Appendix A. The differential virial theorem and the path-independent form of v_Hxc

A.1 Conventions and statement

Hartree atomic units are used. N electrons in a real, multiplicative, spin-independent potential v have the Hamiltonian

H = −½ Σ_j ∇_j² + U,   U = Σ_j v(r_j) + Σ_(i<j) w(r_i − r_j),   w(r) = 1/|r|.

Let Ψ be a normalised antisymmetric eigenstate with energy E. Indices a, b label Cartesian components, and ∇ and ∂_a without a particle label act on r = r₁. The bracket ⟦X⟧ means N times X, summed over all spins and integrated over r₂, …, r_N. The density, the kinetic tensor and its divergence field are

n = ⟦|Ψ|²⟧,   t_ab = ½ Re⟦∂_aΨ* ∂_bΨ⟧,   z_a = 2 Σ_b ∂_b t_ab.   (1)

The trace of t integrates to the kinetic energy T. The pair density P(r,r′) is N(N−1)|Ψ|², summed over spins and integrated over r₃, …, r_N. It is symmetric, integrates to N(N−1), and gives the interaction energy W = ½ ∬ P w d³r d³r′.

The Kohn–Sham state Φ is assumed to exist: an antisymmetric eigenstate with the same density n, for w = 0 and a multiplicative potential v_s. Its quantities carry the label s, and v_Hxc = v_s − v. Let Ω be a connected open region in which n > 0 and v and v_s are continuously differentiable. There the interaction field and the kinetic field are

A(r) = (1/n) ∫ P(r,r′) ∇(1/|r − r′|) d³r′,   K(r) = (z − z_s)/n.   (2)

The results to be derived are the differential virial theorem

n∇v = ¼ ∇∇²n − z − nA   (3)

and its consequence

∇v_Hxc = A + K.   (4)

A.2 First route: differentiating the Schrödinger equation

Write the eigenvalue equation as ½ Σ_j ∇_j²Ψ = (U − E)Ψ. Apply ∂_a and multiply by Ψ*, then subtract the undifferentiated equation multiplied by ∂_aΨ*. The terms containing U − E combine to (U − E)(Ψ*∂_aΨ − Ψ∂_aΨ*), which is imaginary. The real part is therefore

|Ψ|² ∂_aU = ½ Σ_j G_ja,   G_ja = Re(Ψ* ∇_j²∂_aΨ − ∂_aΨ* ∇_j²Ψ).   (5)

Now apply the bracket to each term. On the left, ∂_aU = ∂_a v(r) + Σ_(j≥2) ∂_a w(r − r_j). Since |Ψ|² is symmetric under exchange, the N − 1 pair terms contribute equally and supply the factor N(N−1) of P:

⟦|Ψ|² ∂_aU⟧ = n ∂_a v + nA_a.   (6)

On the right, each term with j ≥ 2 is a divergence in an integrated coordinate,

G_ja = ∇_j · Re(Ψ* ∇_j∂_aΨ − ∂_aΨ ∇_jΨ*),   (7)

and its bracket vanishes by Gauss's theorem. For j = 1 the product rule gives

½ ∂_a∇²|Ψ|² = Re(Ψ* ∇²∂_aΨ + ∂_aΨ* ∇²Ψ + 2 Σ_b ∂_bΨ* ∂_a∂_bΨ),

Σ_b ∂_b Re(∂_aΨ* ∂_bΨ) = Re(∂_aΨ* ∇²Ψ + Σ_b ∂_bΨ* ∂_a∂_bΨ).

Subtracting twice the second line from the first leaves

G_1a = ½ ∂_a∇²|Ψ|² − 2 Σ_b ∂_b Re(∂_aΨ* ∂_bΨ).   (8)

With the derivatives taken outside the bracket, ½⟦G_1a⟧ = ¼ ∂_a∇²n − z_a. Equating this to (6) proves (3).

The same steps applied to Φ, with w = 0, give n∇v_s = ¼ ∇∇²n − z_s. The densities agree, so the term ¼ ∇∇²n cancels when (3) is subtracted. Division by n gives (4).

A.3 Second route: stationarity under a deformation of space

This route starts from the stationarity of the energy expectation value under variations that preserve norm and antisymmetry. Take a smooth vector field ξ(r) with compact support in Ω. For small λ the map f(r) = r + λξ(r) is invertible, with Jacobian J = 1 + λ∇·ξ + O(λ²). Define a deformed state by

Ψ_λ(f(r₁), …, f(r_N)) = Ψ(r₁, …, r_N) Π_j J(r_j)^(−1/2).   (9)

It is antisymmetric, and it is normalised because the factors of J cancel those of the volume elements. Let δ denote d/dλ at λ = 0.

In the undeformed coordinates the external energy is V(λ) = ∫ n(r) v(f(r)) d³r, so

δV = ∫ n ξ·∇v d³r.   (10)

The interaction energy is W(λ) = ½ ∬ P w(f(r) − f(r′)) d³r d³r′. Since P is symmetric and ∇w is odd, the two displacements contribute equally:

δW = ½ ∬ P [ξ(r) − ξ(r′)]·∇w(r − r′) d³r d³r′ = ∫ n ξ·A d³r.   (11)

For the kinetic energy, the chain rule gives ∂/∂f_a = ∂_a − λ Σ_b (∂_aξ_b)∂_b + O(λ²). The gradient of Ψ_λ with respect to its first argument is thus Π_j J(r_j)^(−1/2) times

∂_aΨ − λ Σ_b (∂_aξ_b) ∂_bΨ − ½ λ Ψ ∂_a(∇·ξ) + O(λ²).

Take the squared modulus, sum over a and integrate with the factor N/2, since all electrons contribute equally. The Jacobians cancel again. With (1) and Re⟦Ψ*∇Ψ⟧ = ½∇n,

δT = −2 Σ_ab ∫ t_ab ∂_aξ_b d³r − ¼ ∫ ∇n·∇(∇·ξ) d³r.   (12)

Integrate the first term by parts once and the second twice. The compact support of ξ removes the surface terms, and

δT = ∫ ξ·(z − ¼ ∇∇²n) d³r.   (13)

Stationarity requires δT + δV + δW = 0, that is,

∫ ξ·(n∇v + nA + z − ¼ ∇∇²n) d³r = 0.

As ξ is arbitrary, the fundamental lemma of the calculus of variations gives (3).

The same deformation of Φ gives δT_s + ∫ n ξ·∇v_s d³r = 0. The last term of (12) is common to both states, so the difference of the two stationarity conditions is

∫ n ξ·∇v_Hxc d³r = δW + δT − δT_s = ∫ n ξ·(A + K) d³r.   (14)

The lemma then gives (4).

A.4 The path-independent form

By (4), A + K is the gradient of a single-valued function. For any piecewise smooth path in Ω from r₀ to r,

v_Hxc(r) = v_Hxc(r₀) + ∫_(r₀→r) (A + K)·dl.   (15)

Where the fields are continuously differentiable, ∇×A = −∇×K. The two curls need not vanish separately, as section A.7 shows.

Suppose that Ω is all space, that v_Hxc vanishes at infinity and that A + K = O(|r|⁻²). Take (15) along a straight ray from infinity to r and average over the directions of the ray. The result contains no path:

v_Hxc(r) = (1/4π) ∫ [A(r′) + K(r′)]·(r − r′)/|r − r′|³ d³r′.   (16)

If surface terms at infinity vanish, integration by parts gives ∫ r·z d³r = −2T. The symmetry of P and the relation (r − r′)·∇w = −w treat A in the same way, so

∫ n r·A d³r = −W,   ∫ n r·K d³r = −2(T − T_s).   (17)

A.5 What each route assumes

Both routes assume multiplicative potentials, no magnetic field, and the existence of Φ. Neither proves that existence, and neither requires Φ to be a single determinant. Both determine v_Hxc in Ω up to one constant. The conditions below apply to Φ as well as to Ψ.

The first route assumes the Schrödinger equation point by point, and three derivatives of Ψ away from electron coalescences and singularities of v. At a small distance s from these, the derivatives of order k = 1, 2, 3 are taken to be O(s^(1−k)), with bounds integrable over the remaining coordinates. The flux of (7) through a sphere of radius s is then O(s), and the third derivatives in (8) are integrable, which allows differentiation and bracket to be exchanged. Ψ and its derivatives must decay fast enough to remove the flux at infinity. No minimum property enters, so excited states are covered on the same terms.

The second route assumes that the energy of Ψ_λ is differentiable and stationary at λ = 0. Equation (12) contains no derivative of Ψ beyond the first. The first integrand in (11) is bounded by a constant times Pw, and its two halves converge separately by Hardy's inequality when T is finite. For a ground state, finite T, V and W therefore suffice, since the minimum principle supplies stationarity. For an excited state the energy change equals ⟨Ψ_λ − Ψ|H − E|Ψ_λ − Ψ⟩, which is O(λ²) under the added premise that (Ψ_λ − Ψ)/λ has bounded kinetic and potential energy. This route yields (3) and (4) as distributions, and pointwise wherever their terms are continuous.

A.6 The Hooke atom at ω = 1/2

Take N = 2 and v = ½ω²r² = r²/8. Write u = |r − r′| and û = (r − r′)/u. In radial functions r means |r|, and a prime on a function means d/dr. The singlet with spatial part

Ψ = C h exp[−(r² + r′²)/4],   h = 1 + u/2,   C⁻² = 4π^(5/2)(8 + 5√π)   (18)

separates into a centre-of-mass oscillator ground state of energy 3/4 and the function h exp(−u²/16 − u²/16) = h exp(−u²/8), an eigenfunction of −∇_u² + u²/16 + 1/u with eigenvalue 5/4. Hence E = 2. Being nodeless, Ψ is the ground state. The derivatives of u of order k are O(u^(1−k)), so Ψ meets the premises of both routes.

Let ⟨…⟩ be the average over r′ with weight (2π)^(−3/2) exp(−r′²/2). For q = ⟨1/u⟩, m = ⟨u⟩ and ℓ = ⟨ln u⟩ the integrals give

q = erf(r/√2)/r,
m = (r + 1/r) erf(r/√2) + √(2/π) exp(−r²/2),
ℓ′ = (r − D)/r²,   D = exp(−r²/2) ∫₀^r exp(s²/2) ds.   (19)

The density is n = ρg, with ρ = 2(2π)^(3/2) C² exp(−r²/2) and g = ⟨h²⟩ = (7 + r²)/4 + m. Since h²∇(1/u) = ∇(1/u − ln u − u/4), the interaction field is radial, with component

A = (q′ − ℓ′ − m′/4)/g.   (20)

The Kohn–Sham state has the doubly occupied orbital √(n/2), whose kinetic tensor is ∂_a n ∂_b n/(8n). From ∂_aΨ = (û_a − r_a h)Ψ/(2h) and ⟨hû_a⟩ = ∂_a g,

(t − t_s)_ab = (ρ/8)(⟨û_a û_b⟩ − ∂_a g ∂_b g/g).   (21)

For a function F of r − r′, Gaussian integration by parts gives

⟨r′_a F⟩ = −∂_a⟨F⟩.   (22)

With F = ∂_b ln u this yields ⟨û_a û_b⟩ = (r_a + ∂_a)∂_bℓ. The transverse eigenvalue of this tensor is ℓ′/r, and its unit trace makes the radial one 1 − 2ℓ′/r. Also Σ_b ∂_b(û_a û_b) = 2û_a/u, so the divergence of ρ⟨û_a û_b⟩ has radial component ρ(4ℓ′ − r). With B = ∇²g − rg′, twice the divergence of (21), divided by n, is

K = (ℓ′ − r/4)/g − g′(g″ + B − g′²/g)/(4g²).   (23)

The function ℓ′ cancels between (20) and (23). The relations ∇²m = 2q and rm′ = m − 2q give B = 3/2 − r²/2 + 4q − m, so that q′ − (m′ + r)/4 = B′/4. The sum A + K is then the derivative of B/(4g) − g′²/(8g²), which tends to −½ at infinity. With v_Hxc(∞) = 0, (15) gives

v_Hxc = ½ + B/(4g) − g′²/(8g²) = (5 + 4q + m)/(4g) − g′²/(8g²).   (24)

This equals 0.73132 at the origin and approaches 1/r at large r. Direct inversion of the orbital equation, with orbital energy ε, gives

v_s = ε + ∇²√n/(2√n) = ε − 3/4 + r²/8 + B/(4g) − g′²/(8g²),

which reproduces (24) for ε = 5/4. Equations (20), (23) and (24) give these values in atomic units:

r      A            K            v_Hxc
1      -0.15456     -0.03541     0.61403
2      -0.13674     -0.01445     0.43403
3      -0.08453     -0.00490     0.31615
4      -0.05299     -0.00265     0.24546

The sum rules (17) give W = 0.44744 hartree and T − T_s = 0.02917 hartree.

Equation (4) splits the slope of v_Hxc into an interaction part and a kinetic part, plotted here against r for the ground state at ω = 1/2: A from (20), K from (23), and their sum, the derivative of (24). Both fields vanish at the origin and point inward, and A is the larger. The kinetic field matters most in the inner region, supplying 19% of the slope at r = 1 but only 4.8% at r = 4.

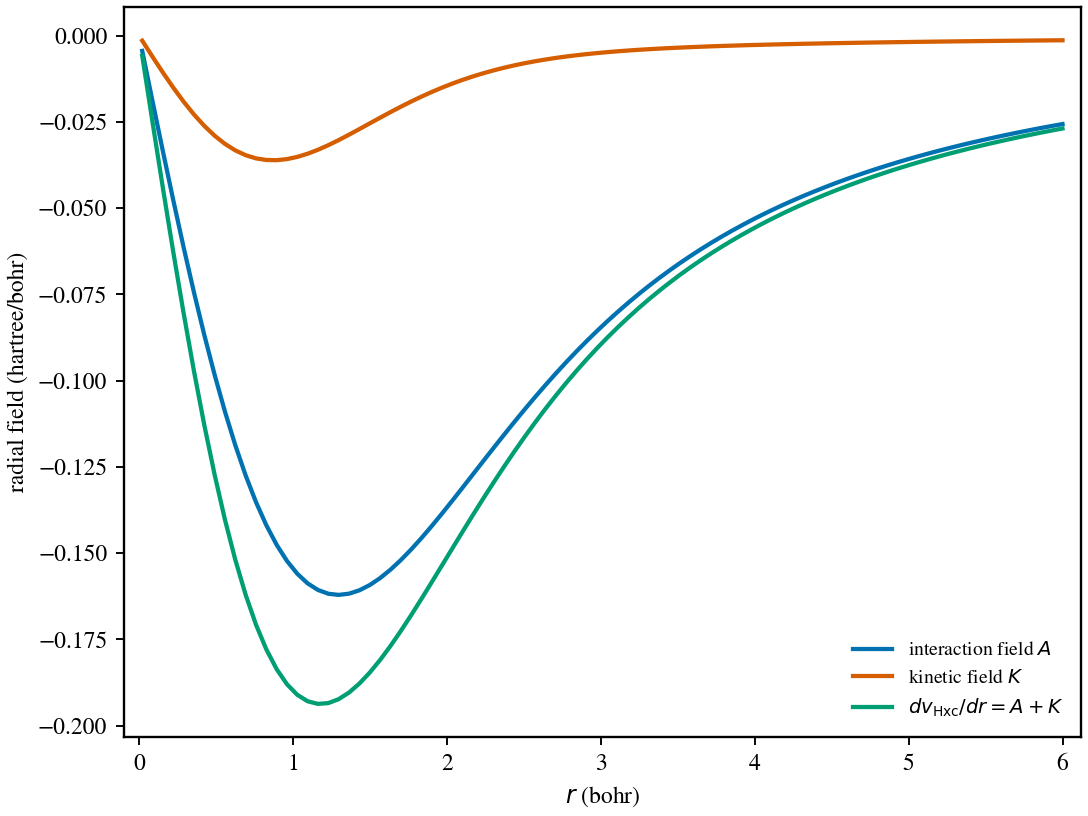

A.7 A state in which the separate fields have a curl

In the ground state A and K are spherically symmetric radial fields, so each is a gradient. Now let x and y be two Cartesian coordinates and put one quantum into the centre-of-mass motion along x. The state (x + x′)Ψ/√2 is an eigenstate of the same Hamiltonian with E = 5/2. Its density n_exc is smooth and positive, so the doubly occupied orbital √(n_exc/2) serves as Φ, and the first route applies.

Two Gaussian integrations by parts, as in (22), give ⟨(x + x′)²F⟩ = L⟨F⟩ with L = 1 + x² − 2x∂_x + ∂_x². The interaction field of this state is therefore

A_exc = L(gA)/(Lg),   (25)

where L acts on each Cartesian component of the ground-state vector gA. Inserting the Taylor series of (19) about the origin gives

∂_x(A_exc)_y − ∂_y(A_exc)_x = κxy + O(r⁴),   κ = −0.328.

Since κ ≠ 0, Stokes's theorem makes the line integral of A_exc depend on the path. The kinetic field of this state has the opposite curl, −κxy + O(r⁴), and the line integral (15) of the sum is independent of the path.